# Where relativity shifts the caesium 6s level

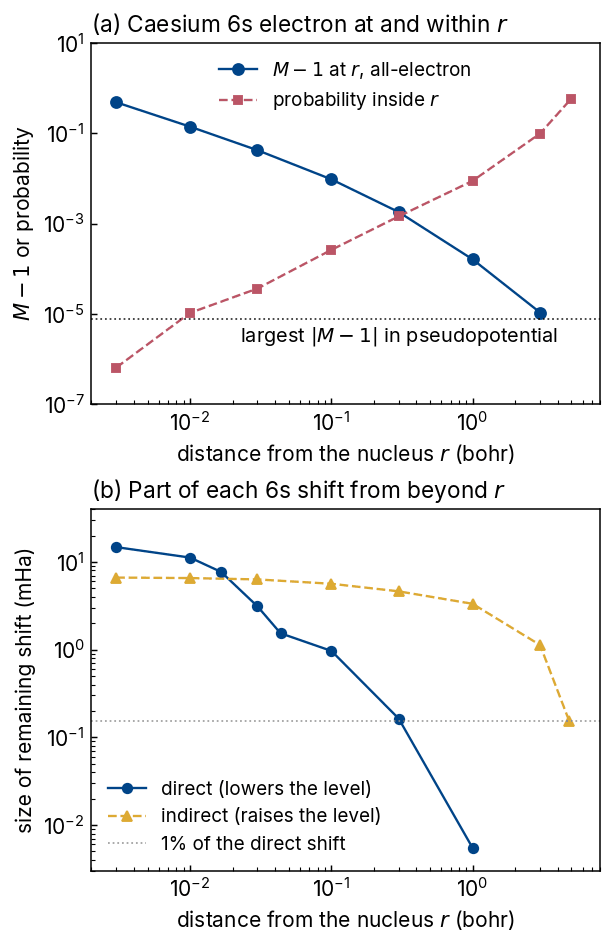

**Figure 1.** Caesium 6s electron in the frozen field of a Cs⁺ core (point nucleus, local exchange). **(a)** Local measure of relativity, $M-1=(E-V)/2c^2$, with $E$ the level energy and $V$ the potential (circles), and probability of finding the electron inside $r$ (squares). Dotted line: largest $|M-1|$ in a pseudopotential replacing the core inside 5 bohr. **(b)** Parts of the direct shift (the electron's own relativistic kinetics) and the indirect shift (the relativistically altered core potential) collected beyond $r$. Dotted line: 1% of the total direct shift.

## From the valence region to the nucleus

We follow the 6s electron inward, from right to left in Fig. 1b. Down to 1 bohr it collects about half of its indirect shift and almost no direct shift, so the running sum raises the level. The sum returns to zero where the two curves cross; only the region inside that radius makes the final shift negative, $-15.4+6.6\approx-8.7$ mHa. The model overbinds 6s (0.185 Ha, against a measured 0.14 Ha), so these energies characterize the model, not the atom.

Just before the crossing, the electron passes 0.03 bohr, a radius that encloses a probability of only $3.7\times10^{-5}$ (Fig. 1a). Yet 12.2 mHa of the direct shift, about four fifths, arises inside it, or $12.2\times10^{-3}/(3.7\times10^{-5})\approx330$ Ha per unit probability. The electron is rarely so close to the nucleus, but $M-1$ has by then risen to 4% and keeps climbing further in.

## The same path in a pseudopotential

With the pseudopotential, the inward path never takes $|M-1|$ above the dotted line in Fig. 1a, which the all-electron curve already exceeds at 3 bohr. The smooth orbital has no fast inner motion left to describe. Both shifts instead enter through the boundary condition that the potential imposes at 5 bohr, and the nonrelativistic kinetic operator suffices.